APPENDIX. DRIFT IMMUNITY OF INTERACTION CONTRASTS IN STANDARD RUN ORDER

Conventions. A two-level plan has k columns and N = 2^k runs, numbered i = 0, 1, …, N − 1 and made at equal time intervals. Column j has level x_j(i) = −1 or +1. In standard order column 1 changes sign at every run, column 2 at every second run, and column j at every 2^(j−1)-th run, all columns starting at −1. For a non-empty set S of r columns, x_S(i) is the product of the x_j(i) with j in S, and r is called the order of S. The contrast of a sequence f(i) is

C_S[f] = Σ_i x_S(i) f(i),

and the corresponding effect, the mean at x_S = +1 minus the mean at x_S = −1, is (2/N) C_S[f]. When f is a drift added to the response, this quantity is the drift bias B_S of the effect. The drift is assumed to be the same function of time whatever the factor levels are.

PROBLEM 1. A contrast as a repeated difference

Let h_j = 2^(j−1), and let δ_h be the forward difference, δ_h f(u) = f(u + h) − f(u). Show that C_S[f] is a sum of r-fold differences of f, one difference with step h_j for each column j in S.

Solution. Each run number has one binary expansion

i = Σ_j b_j h_j, with b_j = 0 or 1.

The digit b_j changes at every h_j-th run and starts at 0, so standard order means x_j = 2b_j − 1.

Take one column j in S and hold the other digits fixed. The two runs that differ in b_j have numbers u and u + h_j, and they enter the contrast with opposite signs. Their joint contribution is f(u + h_j) − f(u) = δ_(h_j) f(u), multiplied by the signs of the remaining columns of S. Repeating the step for every column of S uses up all the signs. What remains is a plain sum over the digits outside S:

C_S[f] = Σ_(u in L_S) [∏_(j in S) δ_(h_j)] f(u).   (1)

Here L_S is the set of run numbers whose digits in S are all 0. It has 2^(k−r) members.

PROBLEM 2. Polynomial drift

Show that a contrast of order r is orthogonal to every polynomial in time of degree below r. Find its value for a polynomial of degree r, and so decide whether the immunity extends one degree further.

Solution. The time of run i is a starting time plus i times a fixed positive interval. A polynomial of degree q in time is therefore a polynomial of degree q in i, and it suffices to work with i.

For q ≥ 1 the binomial theorem gives

δ_h u^q = (u + h)^q − u^q = q h u^(q−1) + terms of lower degree,

while δ_h of a constant is 0. Each difference thus lowers the degree of a non-constant polynomial by one. After r differences a polynomial of degree below r has become zero, and equation (1) gives

C_S[f] = 0 for every polynomial f of degree below r.   (2)

Now let f have degree r with leading coefficient c_r, in units of response per (run number)^r. The r differences leave the constant r! c_r ∏_(j in S) h_j. Summing it over the 2^(k−r) members of L_S gives

C_S[f] = 2^(k−r) r! c_r ∏_(j in S) h_j = N r! c_r p_S, with p_S = ∏_(j in S) 2^(j−2).   (3)

The second form follows by giving one factor 1/2 to each of the r steps h_j. The bias of the effect is

B_S = 2 r! c_r p_S.   (4)

Since p_S > 0, this is non-zero whenever c_r is non-zero. Immunity therefore stops at degree r − 1.

For r = 1, equation (4) shows that a linear drift of slope c_1 biases the effect on column j by 2^(j−1) c_1. The slowest-changing column has the largest bias.

PROBLEM 3. Drift that is not a polynomial

(a) Let f have r continuous derivatives on 0 ≤ u ≤ N − 1, and let M_r be the largest value of |f^(r)| there. Bound the bias of a contrast of order r.

(b) Find the bias for a drift that saturates, f(i) = g [1 − exp(−λi)], with λ > 0.

Solution. (a) A difference is an integral of a derivative: δ_h f(u) = ∫ f′(u + v) dv, with v from 0 to h. Applied r times, this turns each term of equation (1) into

∫ … ∫ f^(r)(u + v_1 + … + v_r) dv_1 … dv_r,

where the variables run from 0 to the r steps h_j of S. The largest argument that occurs is N − 1, so the integrand stays within the stated interval. The volume of integration is ∏_(j in S) h_j. There are 2^(k−r) such terms, and multiplication by 2/N gives

|B_S| ≤ 2 p_S M_r.   (5)

By equation (4) a polynomial of degree r attains the bound. The integral form also shows that if f^(r) keeps one sign, B_S has that sign.

(b) The constant g contributes nothing, by equation (2). In the sum over runs of x_S(i) exp(−λi) the binary digits separate. A column in S supplies the factor exp(−λh_j) − 1, and a column outside S supplies 1 + exp(−λh_j). With

[1 − exp(−λh_j)] / [1 + exp(−λh_j)] = tanh(λh_j/2) = tanh(2^(j−2) λ),

all columns can be given the factor 1 + exp(−λh_j), and those in S the additional factor −tanh(2^(j−2) λ). The product of 1 + exp(−λh_j) over all k columns is the sum of exp(−λi) over all runs, a geometric series. Hence

B_S = (−1)^(r+1) G ∏_(j in S) tanh(2^(j−2) λ),   (6)

G = (2g/N) [1 − exp(−Nλ)] / [1 − exp(−λ)].

Each further column in S multiplies the magnitude of the bias by a hyperbolic tangent, which is smaller than 1.

PROBLEM 4. Placing factors on interaction columns

Let k physical factors be assigned to k column sets S_1, …, S_k, so that factor m is run at the level z_m(i) = x_(S_m)(i). When is the result still a full factorial plan, and which drift immunity does each effect then have?

Solution. For a non-empty set T of factors, let z_T be the product of their levels. Since x_j² = 1, a column that occurs an even number of times in this product drops out. So z_T = x_(S_T), where S_T contains the columns that occur an odd number of times among the sets S_m with m in T.

Condition. The plan is a full factorial if and only if S_T is non-empty for every non-empty T.

If some S_T is empty, then z_T = +1 in every run, and the level combinations with product −1 are missing.

If no S_T is empty, count the runs that have a chosen combination w_1, …, w_k of levels:

Σ_i ∏_m [1 + w_m z_m(i)]/2 = 2^(−k) Σ_T w_T Σ_i z_T(i),

where T now includes the empty set, with w_T = z_T = 1. By equation (2) with a constant f, each non-empty T gives zero. The empty set gives N, so the count is 2^(−k) N = 1. Every combination occurs once.

Immunity. Write the response as

y_i = μ + (1/2) Σ_T θ_T z_T(i) + f(i) + ε_i,

where T runs over the non-empty sets, θ_T is the true effect, and the errors ε_i are independent with mean 0 and variance σ². Two different sets T and T′ have z_T z_T′ equal to another non-trivial column, whose sum is zero. The estimate (2/N) Σ_i z_T(i) y_i therefore has

mean θ_T + B_(S_T) and variance 4σ²/N.

The drift immunity of an effect is set by the order of the column set S_T that carries it, not by the number of factors in T. A main effect placed on a column set of order r is immune to polynomial drift of degree below r, and the variance is the same for every admissible assignment.

Exchanging factor names among the single columns gives no such gain: each main effect then still has r = 1 and is biased by a linear drift. The levels themselves have to follow interaction columns, which changes the order in which the combinations are run.

PROBLEM 5. A plan for 16 runs

Call the four columns A, B, C, D, with A changing fastest. The factors of a lithography trial are exposure dose U, focus V, bake temperature W and development time Z. Find an assignment that makes all four main effects immune to quadratic drift, and state what happens to the interactions. Could all four be made immune to cubic drift as well?

Solution. Immunity to quadratic drift needs order 3 or more. Choose

U = ABC, V = ABD, W = ACD, Z = BCD.

Multiplying and cancelling squared letters gives the remaining effects:

UV = CD, UW = BD, UZ = AD, VW = BC, VZ = AC, WZ = AB;
UVW = A, UVZ = B, UWZ = C, VWZ = D;
UVWZ = ABCD.

None of these products is empty, so by Problem 4 the plan is a full factorial. The levels for runs 0 to 15, from left to right, are

U: − + + − + − − + − + + − + − − +
V: − + + − − + + − + − − + + − − +
W: − + − + + − + − + − + − − + − +
Z: − − + + + + − − + + − − − − + +

Equation (2) gives the immunities:

• main effects: order 3, immune to constant, linear and quadratic drift;
• two-factor interactions: order 2, immune to constant and linear drift;
• three-factor interactions: order 1, immune to a constant alone;
• the four-factor interaction: order 4, immune up to cubic drift.

A linear drift is thus moved entirely into the three-factor interactions. Immunity of a main effect to every cubic drift would require order 4. Four columns have a single set of that order, ABCD, so at most one main effect can have it.

PROBLEM 6. Linewidth drift from resist ageing

The 16 runs are made 600 s apart with one batch of resist. In a model of its ageing, the linewidth drifts as f(i) = g [1 − exp(−λi)], with an assumed final shift g = 6 nm and an assumed ageing time τ = 18000 s, so that λ is the run interval divided by τ. Compare the drift biases of the main effects when U, V, W, Z sit on A, B, C, D and when they follow the plan of Problem 5. What does each plan report, on average, for an assumed true development-time effect of 2 nm?

Solution. Here λ = 0.0333, and the linewidth drifts by 2.36 nm between the first run and the last. The prefactor in equation (6) is G = 9.46 nm. The four hyperbolic tangents, for A, B, C and D in turn, are

0.0167, 0.0333, 0.0666, 0.133.

Their products give the biases of the main effects:

Factor | on a single column | on an interaction column
U, dose | A: 0.158 nm | ABC: 3.50 × 10⁻⁴ nm
V, focus | B: 0.315 nm | ABD: 6.96 × 10⁻⁴ nm
W, bake temperature | C: 0.629 nm | ACD: 0.00139 nm
Z, development time | D: 1.25 nm | BCD: 0.00278 nm

All entries are positive, as equation (6) requires for odd r. For development time the bias falls by a factor of 451.

The bound (5) confirms the size of the remaining bias. The third derivative of the drift is gλ³ exp(−λi), with largest value gλ³, and BCD has p_S = 1 · 2 · 4 = 8. The bias can therefore be at most 16gλ³ = 0.00356 nm.

The average reported development-time effect is

• with Z on D: 3.253 nm;
• with Z on BCD: 2.003 nm,

against the true 2 nm.

The drift has gone elsewhere. The interaction VWZ now sits on D and carries the bias of 1.25 nm. Among the two-factor interactions the largest bias in magnitude is that of UV on CD, because the hyperbolic tangent increases with its argument; it equals −0.0834 nm and comes from the curvature of the drift. The plan thus protects the main effects at the expense of the three-factor interactions. Had the linewidth drifted along a straight line or a parabola in time, the drift biases of all four main effects would have been zero.

The ageing time τ is varied in the figure, which shows the magnitude of the drift bias on the column sets D, CD and BCD for 16 runs made 600 s apart and a final shift g = 6 nm. For slow ageing the three curves lie far apart, and the bias falls more steeply with τ the higher the order of the column set. When τ is as short as the run interval, at the left edge, the three biases are of similar size and the interaction columns give little protection.

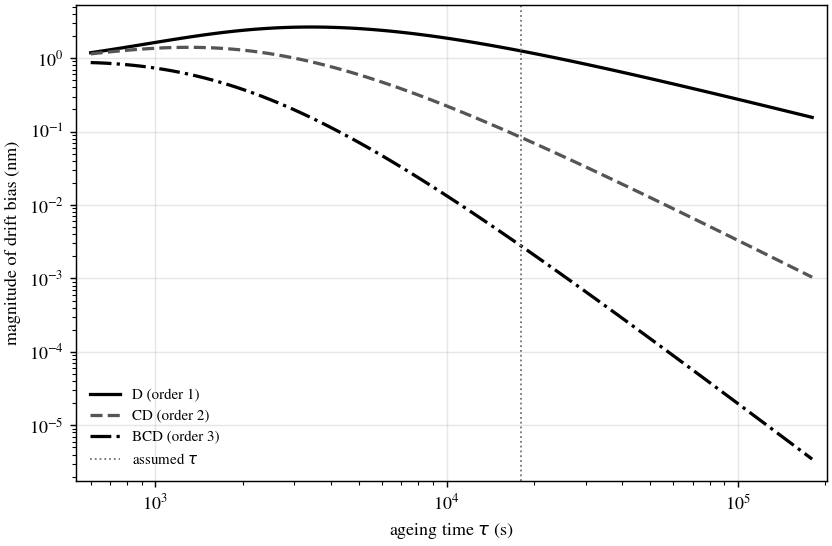

